# First-order ellipsometric response to a residual film

## Result

A film of thickness $d$ and relative permittivity $\varepsilon_f$ lies on a substrate of relative permittivity $\varepsilon_s$. A plane wave of vacuum wavelength $\lambda$ arrives from vacuum at the angle $\phi$ to the surface normal. Let $\rho=r_p/r_s$ be the ratio of the amplitude reflection coefficients for p and s polarization, and let a bar mark a value for the bare substrate. To first order in $d/\lambda$, the change $\delta\ln\rho=\ln(\rho/\bar\rho)$ caused by the film is

$$\delta\ln\rho=i\,\frac{4\pi d}{\lambda}\,\frac{\varepsilon_s(\varepsilon_f-1)(\varepsilon_s-\varepsilon_f)\cos\phi\,\sin^2\phi}{\varepsilon_f(\varepsilon_s-1)(\varepsilon_s\cos^2\phi-\sin^2\phi)}.\tag{1}$$

Its modulus is

$$|\delta\ln\rho|=\frac{4\pi d}{\lambda}\left|\frac{\varepsilon_s(\varepsilon_f-1)(\varepsilon_s-\varepsilon_f)\cos\phi\,\sin^2\phi}{\varepsilon_f(\varepsilon_s-1)(\varepsilon_s\cos^2\phi-\sin^2\phi)}\right|.\tag{2}$$

With the ellipsometric angles defined by $\rho=\tan\Psi\,e^{-i\Delta}$, the first-order changes in radians are

$$\delta\Delta=-\operatorname{Im}\,\delta\ln\rho,\qquad \delta\Psi=\tfrac12\sin 2\bar\Psi\;\operatorname{Re}\,\delta\ln\rho.\tag{3}$$

Problems 1 to 6 prove these statements. Problems 7 and 8 find what the signal says about the film and how large the next term is. Problems 9 and 10 apply the result to the removal of a native oxide from a model of GaAs.

## Premises and conventions

- Film and substrate are homogeneous, isotropic and nonmagnetic, with a linear and local response. The interfaces are plane, parallel and abrupt.
- The $z$ axis points into the sample. Vacuum (index 0) fills $z<0$, the film (index 1) fills $0<z<d$, and the substrate (index 2) fills $z>d$. Thus $\varepsilon_0=1$, $\varepsilon_1=\varepsilon_f$ and $\varepsilon_2=\varepsilon_s$ are all relative permittivities. The plane of incidence is the $xz$ plane.
- Fields vary in time as $e^{-i\omega t}$, so an absorbing medium has $\operatorname{Im}\varepsilon>0$. No medium has gain.
- The coefficient $r_s$ is the ratio of reflected to incident $E_y$, and $r_p$ is the ratio of reflected to incident $H_y$, both taken at $z=0$. On $r$, $A$ and $B$ the subscripts s and p name the polarization; on $\varepsilon$ the subscript s names the substrate.

The abbreviations are

$$k_0=\frac{2\pi}{\lambda},\qquad \xi=k_0d,\qquad S=\sin^2\phi,\qquad C=\cos^2\phi,\qquad D=\varepsilon_sC-S.$$

It is required that $0<\phi<\pi/2$, $\varepsilon_f\neq0$, $\varepsilon_s\neq0$, $\varepsilon_s\neq1$ and $D\neq0$. The expansion is in $\xi$ at fixed permittivities and fixed angle.

## Problem 1. One pair of equations for both polarizations

*Show that in each medium the tangential fields of either polarization can be written as a pair $U,V$, continuous at the interfaces, that obeys*

$$\frac{dU}{dz}=ik_0\eta_jV,\qquad \frac{dV}{dz}=ik_0\eta_jY_j^2\,U,\tag{4}$$

*where*

$$q_j=\sqrt{\varepsilon_j-S},\qquad Y_j=\frac{q_j}{\eta_j},\qquad \eta_j=\begin{cases}1&\text{for s,}\\ \varepsilon_j&\text{for p.}\end{cases}\tag{5}$$

**Solution.** Let $Z_0$ be the impedance of vacuum. Maxwell's curl equations read

$$\nabla\times\mathbf E=ik_0Z_0\mathbf H,\qquad Z_0\nabla\times\mathbf H=-ik_0\varepsilon_j\mathbf E.$$

The boundary conditions hold at every $x$, so the fields in all three media share the factor $e^{ik_0x\sin\phi}$ of the incident wave. They do not depend on $y$.

For s polarization take $U=E_y$ and $V=-Z_0H_x$. The $x$ component of the first curl equation is $-\partial_zE_y=ik_0Z_0H_x$, which is $dU/dz=ik_0V$.

For p polarization take $U=Z_0H_y$ and $V=E_x$. The $x$ component of the second curl equation is $-Z_0\partial_zH_y=-ik_0\varepsilon_jE_x$, which is $dU/dz=ik_0\varepsilon_jV$.

In both cases $U$ obeys the Helmholtz equation of the homogeneous medium. With the $x$ dependence inserted, this is

$$\frac{d^2U}{dz^2}=-k_0^2(\varepsilon_j-S)\,U=-k_0^2q_j^2\,U.$$

Differentiating $V=(ik_0\eta_j)^{-1}dU/dz$ then gives $dV/dz=ik_0(q_j^2/\eta_j)U$, the second equation of (4). Both $U$ and $V$ are tangential field components, and there are no surface currents, so both are continuous.

The root in (5) is chosen with $\operatorname{Re}q_j\ge0$ and $\operatorname{Im}q_j\ge0$; in vacuum $q_0=\cos\phi$. The wave $U\propto e^{ik_0q_jz}$ then travels or decays into the sample and has $V=Y_jU$. The opposite wave, $U\propto e^{-ik_0q_jz}$, has $V=-Y_jU$.

## Problem 2. The bare substrate

*Let $W=V/U$ at $z=0$. Show that*

$$r=\frac{Y_0-W}{Y_0+W},\tag{6}$$

*that the bare substrate has*

$$\bar\rho=\frac{S-q_0q_2}{S+q_0q_2},\tag{7}$$

*and that $\bar r_s$ and $\bar r_p$ are finite and nonzero under the premises.*

**Solution.** In vacuum the incident and reflected waves add to

$$U=e^{ik_0q_0z}+r\,e^{-ik_0q_0z},\qquad V=Y_0\left(e^{ik_0q_0z}-r\,e^{-ik_0q_0z}\right).$$

At $z=0$ this gives $W=Y_0(1-r)/(1+r)$, and solving for $r$ gives (6).

No wave comes from the depth of the substrate, so $V/U=Y_2$ throughout it. Without a film $W=Y_2$, and (6) yields the Fresnel coefficients

$$\bar r_s=\frac{q_0-q_2}{q_0+q_2},\qquad \bar r_p=\frac{\varepsilon_sq_0-q_2}{\varepsilon_sq_0+q_2}.$$

Since $\varepsilon_s=q_2^2+S$ and $1=q_0^2+S$, the numerator and the denominator of $\bar r_p$ factorize:

$$\varepsilon_sq_0\pm q_2=(q_2^2+S)\,q_0\pm q_2\,(q_0^2+S)=(q_0\pm q_2)(S\pm q_0q_2).$$

Hence $\bar r_p=\bar r_s\,(S-q_0q_2)/(S+q_0q_2)$, which is (7). The factors have the products

$$(q_0-q_2)(q_0+q_2)=1-\varepsilon_s,$$

$$(S-q_0q_2)(S+q_0q_2)=S^2-C(\varepsilon_s-S)=-D.$$

Neither product vanishes under the premises, so none of the four factors does. Both coefficients are therefore finite and nonzero.

For a transparent substrate with $\varepsilon_s>1$, the excluded case $D=0$ is the Brewster angle $\phi_B$, given by $\tan^2\phi_B=\varepsilon_s$. There $q_0q_2=S$ and $\bar r_p=0$.

## Problem 3. The film of arbitrary thickness

*With $\beta=q_1\xi$, show that the film changes $W$ from $Y_2$ to*

$$W=\frac{Y_2\cos\beta-iY_1\sin\beta}{\cos\beta-i\,(Y_2/Y_1)\sin\beta},\tag{8}$$

*and that this function of $\xi$ obeys*

$$\frac{dW}{d\xi}=-i\eta_1\left(Y_1^2-W^2\right),\qquad W(0)=Y_2.\tag{9}$$

**Solution.** The ratio $W$ does not depend on the normalization of the fields, so set $U=1$ and $V=Y_2$ at $z=d$. With $u=k_0q_1(z-d)$, the solution of (4) in the film that takes these values is

$$U=\cos u+i\,\frac{Y_2}{Y_1}\sin u,\qquad V=Y_2\cos u+iY_1\sin u.$$

At the top of the film $u=-\beta$, and the fields there are

$$U_t=\cos\beta-i\,\frac{Y_2}{Y_1}\sin\beta,\qquad V_t=Y_2\cos\beta-iY_1\sin\beta.$$

Their ratio is (8). If $q_1=0$, the quotient $\sin\beta/Y_1$ stands for its limit $\eta_1\xi$.

Because $d\beta/d\xi=q_1=\eta_1Y_1$, the derivatives of the fields at the top are

$$\frac{dU_t}{d\xi}=-i\eta_1V_t,\qquad \frac{dV_t}{d\xi}=-i\eta_1Y_1^2\,U_t.$$

The quotient rule applied to $W=V_t/U_t$ gives $dW/d\xi=-i\eta_1Y_1^2+i\eta_1W^2$, which is (9).

Equations (6) and (8), evaluated once for each polarization, give $\rho$ without any expansion in the thickness. They are called the full expression below.

## Problem 4. Expansion of one reflection coefficient

*Show that for either polarization*

$$\ln\frac{r}{\bar r}=A\,\xi+AB\,\xi^2+O(\xi^3),\tag{10}$$

*with*

$$A=2i\eta_1Y_0\,\frac{Y_1^2-Y_2^2}{Y_0^2-Y_2^2},\qquad B=-i\eta_1Y_2\,\frac{Y_1^2-Y_0^2}{Y_0^2-Y_2^2}.\tag{11}$$

**Solution.** By (8), $W$ is analytic in $\xi$ near zero. By Problem 2, $\bar r$ is finite and nonzero. The branch of $\ln(r/\bar r)$ that vanishes at $\xi=0$ therefore has a convergent Taylor series near that point.

Equation (6) gives

$$\frac{d\ln r}{dW}=-\frac{1}{Y_0-W}-\frac{1}{Y_0+W}=-\frac{2Y_0}{Y_0^2-W^2}.$$

Multiplication by (9) leads to

$$\frac{d\ln r}{d\xi}=2i\eta_1Y_0\,\frac{Y_1^2-W^2}{Y_0^2-W^2}.$$

At $\xi=0$, where $W=Y_2$, this is $A$.

For the second derivative use

$$\frac{d}{dW}\,\frac{Y_1^2-W^2}{Y_0^2-W^2}=\frac{2W\,(Y_1^2-Y_0^2)}{(Y_0^2-W^2)^2}$$

and apply (9) once more:

$$\frac{d^2\ln r}{d\xi^2}=2i\eta_1Y_0\,\frac{Y_1^2-W^2}{Y_0^2-W^2}\cdot\left(-2i\eta_1W\,\frac{Y_1^2-Y_0^2}{Y_0^2-W^2}\right).$$

At $\xi=0$ this equals $2AB$. The Taylor coefficient of $\xi^2$ is half of it, which proves (10).

## Problem 5. The first-order coefficients in terms of the permittivities

*Show that*

$$A_s=2i\cos\phi\;\frac{\varepsilon_s-\varepsilon_f}{\varepsilon_s-1},\qquad A_p=A_s\,\frac{\varepsilon_f\varepsilon_s-S(\varepsilon_f+\varepsilon_s)}{\varepsilon_fD}.\tag{12}$$

**Solution.** In both polarizations $Y_0=\cos\phi$. For s polarization $\eta_1=1$ and $Y_j^2=\varepsilon_j-S$, so the angle drops out of every difference of squares:

$$Y_j^2-Y_k^2=\varepsilon_j-\varepsilon_k.$$

Equation (11) becomes $A_s=2i\cos\phi\,(\varepsilon_f-\varepsilon_s)/(1-\varepsilon_s)$, the first formula of (12).

For p polarization $\eta_1=\varepsilon_f$ and $Y_j^2=1/\varepsilon_j-S/\varepsilon_j^2$. The difference of two such terms is

$$Y_j^2-Y_k^2=\frac{(\varepsilon_k-\varepsilon_j)\left[\varepsilon_j\varepsilon_k-S(\varepsilon_j+\varepsilon_k)\right]}{\varepsilon_j^2\,\varepsilon_k^2}.\tag{13}$$

When medium $j$ is the vacuum, the square bracket reduces to $\varepsilon_kC-S$. The two differences needed in $A$ are therefore

$$Y_1^2-Y_2^2=\frac{(\varepsilon_s-\varepsilon_f)\left[\varepsilon_f\varepsilon_s-S(\varepsilon_f+\varepsilon_s)\right]}{\varepsilon_f^2\,\varepsilon_s^2},\qquad Y_0^2-Y_2^2=\frac{(\varepsilon_s-1)\,D}{\varepsilon_s^2}.$$

In their quotient $\varepsilon_s^2$ cancels, and the factor $\eta_1$ removes one power of $\varepsilon_f$:

$$A_p=2i\cos\phi\;\frac{(\varepsilon_s-\varepsilon_f)\left[\varepsilon_f\varepsilon_s-S(\varepsilon_f+\varepsilon_s)\right]}{\varepsilon_f\,(\varepsilon_s-1)\,D}.$$

This is the second formula of (12).

## Problem 6. The ellipsometric ratio

*Prove (1), (2) and (3), and show that (2) does not depend on the sign conventions.*

**Solution.** Since $\ln\rho=\ln r_p-\ln r_s$, equation (10) gives $\delta\ln\rho=K\xi+O(\xi^2)$ with

$$K=A_p-A_s=A_s\,\frac{\varepsilon_f\varepsilon_s-S(\varepsilon_f+\varepsilon_s)-\varepsilon_fD}{\varepsilon_fD}.$$

With $D=\varepsilon_sC-S$ and $1-C=S$, the numerator is

$$\varepsilon_f\varepsilon_s-S\varepsilon_f-S\varepsilon_s-\varepsilon_f\varepsilon_sC+S\varepsilon_f=S\,\varepsilon_s(\varepsilon_f-1).$$

Inserting $A_s$ from (12) gives

$$K=2i\cos\phi\;\frac{S\,\varepsilon_s(\varepsilon_f-1)(\varepsilon_s-\varepsilon_f)}{\varepsilon_f\,(\varepsilon_s-1)\,D}.\tag{14}$$

Because $2\xi=4\pi d/\lambda$, the product $K\xi$ is the right side of (1), and its modulus is (2).

The definition of the angles gives $\ln\rho=\ln\tan\Psi-i\Delta$. The imaginary part of its change is $-\delta\Delta$. The real part is, to first order,

$$\delta\ln\tan\Psi=\frac{\delta\Psi}{\sin\bar\Psi\cos\bar\Psi}=\frac{2\,\delta\Psi}{\sin2\bar\Psi}.$$

These two statements are (3).

Reversing the sign in the definition of $r_p$ multiplies both $\rho$ and $\bar\rho$ by $-1$ and leaves their ratio unchanged. Choosing the time factor $e^{+i\omega t}$ replaces all amplitudes and permittivities, and hence $\delta\ln\rho$, by their complex conjugates. Neither change affects (2).

## Problem 7. What the first-order signal says about the film

*Write (14) as $K=iPG(\varepsilon_f)$, where*

$$P=\frac{2\cos\phi\;S\,\varepsilon_s}{(\varepsilon_s-1)\,D},\qquad G(\varepsilon_f)=\frac{(\varepsilon_f-1)(\varepsilon_s-\varepsilon_f)}{\varepsilon_f}.\tag{15}$$

*(a) Explain the zeros of $G$. (b) For transparent media with $1<\varepsilon_f<\varepsilon_s$, find the sign of the signal and the film permittivity that makes it largest. (c) Show that the signals of stacked thin layers add.*

**Solution.** (a) The factor $G$ vanishes at $\varepsilon_f=\varepsilon_s$ and at $\varepsilon_f=1$. In the first case $Y_1=Y_2$, so (8) gives $W=Y_2$ at every thickness: the film is more substrate.

In the second case the film is a vacuum gap, and the reflecting surface lies a distance $d$ below the reference plane. The path to the surface and back multiplies both $r_s$ and $r_p$ by $e^{2ik_0q_0d}$, and this factor cancels in $\rho$. A displacement of the whole surface along its normal therefore leaves $\Psi$ and $\Delta$ unchanged.

(b) For real permittivities $P$ and $G$ are real and $K$ is imaginary. To first order, (3) gives

$$\delta\Psi=0,\qquad \delta\Delta=-PG\,\xi.$$

In the stated range $G>0$, and $P$ has the sign of $D$. Below the Brewster angle $D>0$ and, by Problem 2, $\bar\rho<0$; the film lowers $\Delta$ from $\bar\Delta=\pi$. Above the Brewster angle $D<0$ and $\bar\rho>0$; the film raises $\Delta$ from $\bar\Delta=0$.

Multiplying out and completing the square gives

$$G=1+\varepsilon_s-\varepsilon_f-\frac{\varepsilon_s}{\varepsilon_f}=\left(\sqrt{\varepsilon_s}-1\right)^2-\left(\sqrt{\varepsilon_f}-\sqrt{\varepsilon_s/\varepsilon_f}\right)^2.$$

At a given thickness and angle the signal is thus largest for $\varepsilon_f=\sqrt{\varepsilon_s}$, where $G=(\sqrt{\varepsilon_s}-1)^2$. Films with the permittivities $\varepsilon_f$ and $\varepsilon_s/\varepsilon_f$ give the same first-order signal.

The film enters through the product $Gd$, and $G$ does not contain the angle. For transparent media, first-order data at one wavelength therefore fix a single real number, however many angles are used. A thickness follows from it when $\varepsilon_f$ is supplied.

(c) Let the film consist of layers $m$ with thicknesses $d_m$ and permittivities $\varepsilon_m$. The ratio $V/U$ is continuous at each interface, and within each layer it evolves by (9) with that layer's $\eta_m$ and $Y_m$. It differs from $Y_2$ by terms of first order in the thicknesses, so replacing it by $Y_2$ on the right side of (9) makes an error of second order in $W$. Hence, to first order,

$$W-Y_2=-ik_0\sum_m\eta_m\left(Y_m^2-Y_2^2\right)d_m.$$

The change of $\ln r$ is linear in $W-Y_2$ at this order, and each term of the sum passes through Problems 4 to 6 separately:

$$\delta\ln\rho=ik_0P\sum_mG(\varepsilon_m)\,d_m.\tag{16}$$

An etch residue on top of an oxide thus adds its own term, and the first-order signal does not depend on the order of the layers.

## Problem 8. The second-order term

*Find $K_2$ in*

$$\delta\ln\rho=K\xi+K_2\,\xi^2+O(\xi^3),\tag{17}$$

*and show that $d\ll\lambda$ is not sufficient to make the second term small against the first near the Brewster angle of a transparent substrate.*

**Solution.** Equation (10) gives

$$K_2=A_pB_p-A_sB_s.\tag{18}$$

For s polarization $Y_1^2-Y_0^2=\varepsilon_f-1$ and $Y_0^2-Y_2^2=1-\varepsilon_s$. For p polarization $Y_2=q_2/\varepsilon_s$, and (13) gives $Y_1^2-Y_0^2=-(\varepsilon_f-1)(\varepsilon_fC-S)/\varepsilon_f^2$. Inserting these in (11) yields

$$B_s=iq_2\,\frac{\varepsilon_f-1}{\varepsilon_s-1},\qquad B_p=B_s\,\frac{\varepsilon_s(\varepsilon_fC-S)}{\varepsilon_fD}.\tag{19}$$

For $K\neq0$ the second term of (17) is small against the first when

$$\xi\,|K_2/K|\ll1.\tag{20}$$

For transparent media with $\varepsilon_s>1$, all four coefficients $A_s$, $A_p$, $B_s$ and $B_p$ are imaginary, so $K_2$ is real. Then $\Delta$ has no term in $d^2$, and $\Psi$ has no term in $d$. Condition (20) compares moduli; for an absorbing substrate the real parts must be compared separately before the first-order $\delta\Psi$ is used.

Now let $\phi\to\phi_B$, with $\varepsilon_f$ different from 1 and from $\varepsilon_s$. The coefficients $A_s$ and $B_s$ stay finite, while $K$ grows as $1/D$. Hence $A_p/K=1+A_s/K\to1$. From (14) and (19),

$$\frac{B_p}{K}=\frac{q_2\,(\varepsilon_fC-S)}{2q_0S\,(\varepsilon_s-\varepsilon_f)}.$$

At the Brewster angle $S=\varepsilon_sC$, so $\varepsilon_fC-S=-C(\varepsilon_s-\varepsilon_f)$. With $C=q_0^2$ and $q_0q_2=S$, the quotient becomes $-q_0q_2/(2S)=-\tfrac12$. It follows that

$$\frac{K_2}{K^2}\to-\frac12.$$

Near $\phi_B$ the left side of (20) thus approaches $\tfrac12|K\xi|$, which at fixed thickness grows as $1/|D|$. There the first-order change $|K\xi|$ must itself be small, in addition to $d/\lambda$.

## Problem 9. Native oxide on a model of GaAs

*A native oxide of thickness 1 nm on GaAs is observed at a wavelength of 632.8 nm and an angle of incidence of 70°. Represent the system by a model with assumed permittivities: a substrate with real part 15 and imaginary part 1.5, and a transparent film with $\varepsilon_f$ = 3. Find $|\delta\ln\rho|$, $\delta\Delta$ and $\delta\Psi$, and compare them with the full expression.*

**Solution.** The photon energy $hc/\lambda$ is 1.96 eV. It exceeds the compiled band gap of GaAs, 1.42 eV at 300 K (listed by Wing 2021), so interband absorption is energetically allowed; the model represents it by the imaginary part of $\varepsilon_s$. Since both permittivities are assumed, all results below belong to the model.

**Bare substrate.** The angle gives $\cos\phi$ = 0.3420 and $S$ = 0.8830. The complex quantities of the calculation follow from (5), (7), (15) and (14).

| Quantity | Real part | Imaginary part |
|---|---|---|
| $q_2$ | 3.763 | 0.199 |
| $D$ | 0.872 | 0.175 |
| $\bar\rho$ | -0.1869 | -0.0255 |
| $P$ | 0.7120 | -0.1486 |
| $G$ | 8.000 | 1.000 |
| $K$ | 0.477 | 5.845 |

The bare surface has $\bar\Psi$ = 10.68° and $\bar\Delta$ = 172.22°.

**First order.** The expansion parameter is $\xi$ = 0.00993. The product $K\xi$ has the real part 0.00473 and the imaginary part 0.05803. Equations (2) and (3) give

- $|\delta\ln\rho|$ = 0.0582,
- $\delta\Delta$ = -3.32°,
- $\delta\Psi$ = 0.049°.

The change of $\Delta$ is larger in magnitude than that of $\Psi$ by a factor of 67.

**Second order.** By (18) and (19), $K_2\xi^2$ has the real part 0.00103 and the imaginary part -0.00023. The left side of (20) is 0.018. Taken part by part, the second-order term is 0.40 % of the first-order term in magnitude for the imaginary part, which sets $\delta\Delta$, and 22 % for the real part, which sets $\delta\Psi$.

**Full expression.** Equations (6) and (8) give $|\delta\ln\rho|$ = 0.0581 for this film. The table compares the two angles at four thicknesses.

| $d$ (nm) | $\delta\Delta$, first order | $\delta\Delta$, full | $\delta\Psi$, first order | $\delta\Psi$, full |
|---|---|---|---|---|
| 0.5 | -1.662° | -1.659° | 0.025° | 0.027° |
| 1 | -3.325° | -3.310° | 0.049° | 0.060° |
| 2 | -6.650° | -6.583° | 0.099° | 0.142° |
| 5 | -16.625° | -16.087° | 0.247° | 0.507° |

In every row the relative error of the first-order value is smaller for $\Delta$ than for $\Psi$. The thickness is therefore read from $\Delta$, by inverting (3):

$$d=-\frac{\delta\Delta}{k_0\operatorname{Im}K},\tag{21}$$

with $\delta\Delta$ in radians. The sensitivity $k_0\operatorname{Im}K$ corresponds to 3.32° per nanometre. Applied to the full $\delta\Delta$ of the 1 nm film, (21) returns 0.995 nm, which is within 1 % of the true thickness of the model film.

The first-order line for $-\delta\Delta$ stays close to the full expression as the film thickens, while the much smaller $\delta\Psi$ bends upward from its first-order line. Both changes are plotted against $d$ on logarithmic axes for the model with $\varepsilon_f$ = 3 and $\varepsilon_s$ = 15 + 1.5$i$, at $\lambda$ = 632.8 nm and $\phi$ = 70°. At $d$ = 5 nm the first order overestimates $|\delta\Delta|$ by only 3.3 %, whereas the full $\delta\Psi$ is already 2.1 times its first-order value.

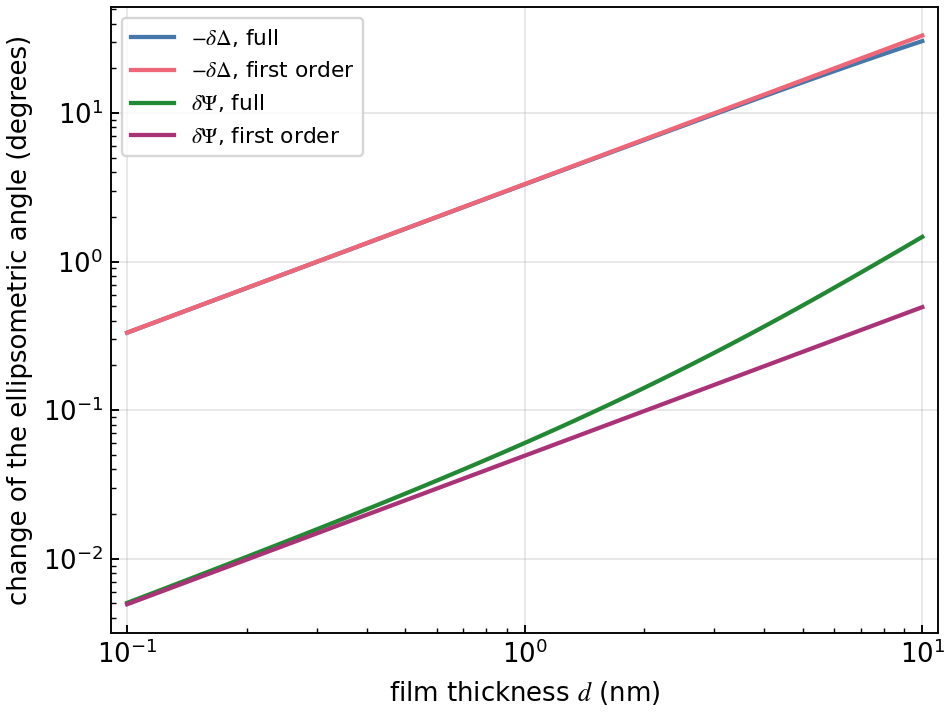

## Problem 10. End point of the oxide removal

*The film of Problem 9, of initial thickness $d_0$ = 1 nm, is etched uniformly at the constant rate $v$ = 0.05 nm/s. The film is treated as a continuum of fixed permittivity down to zero thickness, and the substrate keeps its permittivity and its abrupt surface. (a) Find $\Delta(t)$ to first order. (b) The end point is signalled when $|\Delta-\bar\Delta|$ falls to an assumed threshold of 0.1°. Find the thickness that remains and the further etch time needed. (c) Find the error of the thickness read from (21) if the film permittivity has one of the assumed values 2.5 or 4 instead of 3.*

**Solution.** (a) The thickness is $d_0-vt$ until the film clears at $t_c=d_0/v$ = 20 s. By Problem 7(a), neither the descent of the top surface nor a later recession of the bare substrate changes $\rho$ by itself. Hence

$$\Delta(t)-\bar\Delta=\begin{cases}-k_0\operatorname{Im}K\;(d_0-vt),&t\le t_c,\\ 0,&t>t_c.\end{cases}$$

In the model $\Delta$ starts at 168.89°, rises at 0.166° per second, and stays at 172.22° after clearing. The end point is the break in slope at $t_c$.

(b) Let $\Delta_{\mathrm{th}}$ be the threshold in radians. By (21) the signal is given at the thickness

$$d_{\mathrm{th}}=\frac{\Delta_{\mathrm{th}}}{k_0\operatorname{Im}K},$$

which is 0.030 nm. Clearing this remainder takes the further time $d_{\mathrm{th}}/v$ = 0.60 s, or 3.0 % of the clearing time.

(c) If the film has the permittivity $\varepsilon_f'$ while (21) is evaluated with $\varepsilon_f$, the first-order ratio of the inferred to the true thickness is

$$\frac{d_{\mathrm{inferred}}}{d}=\frac{\operatorname{Im}\left[iPG(\varepsilon_f')\right]}{\operatorname{Im}\left[iPG(\varepsilon_f)\right]}.$$

This ratio is 0.937 for $\varepsilon_f'$ = 2.5 and 1.034 for $\varepsilon_f'$ = 4. The error is a constant scale factor on the thickness. It changes the slope of the inferred thickness against time and leaves its zero in place, so the break in $\Delta(t)$ marks the same clearing time of 20 s for all three film permittivities.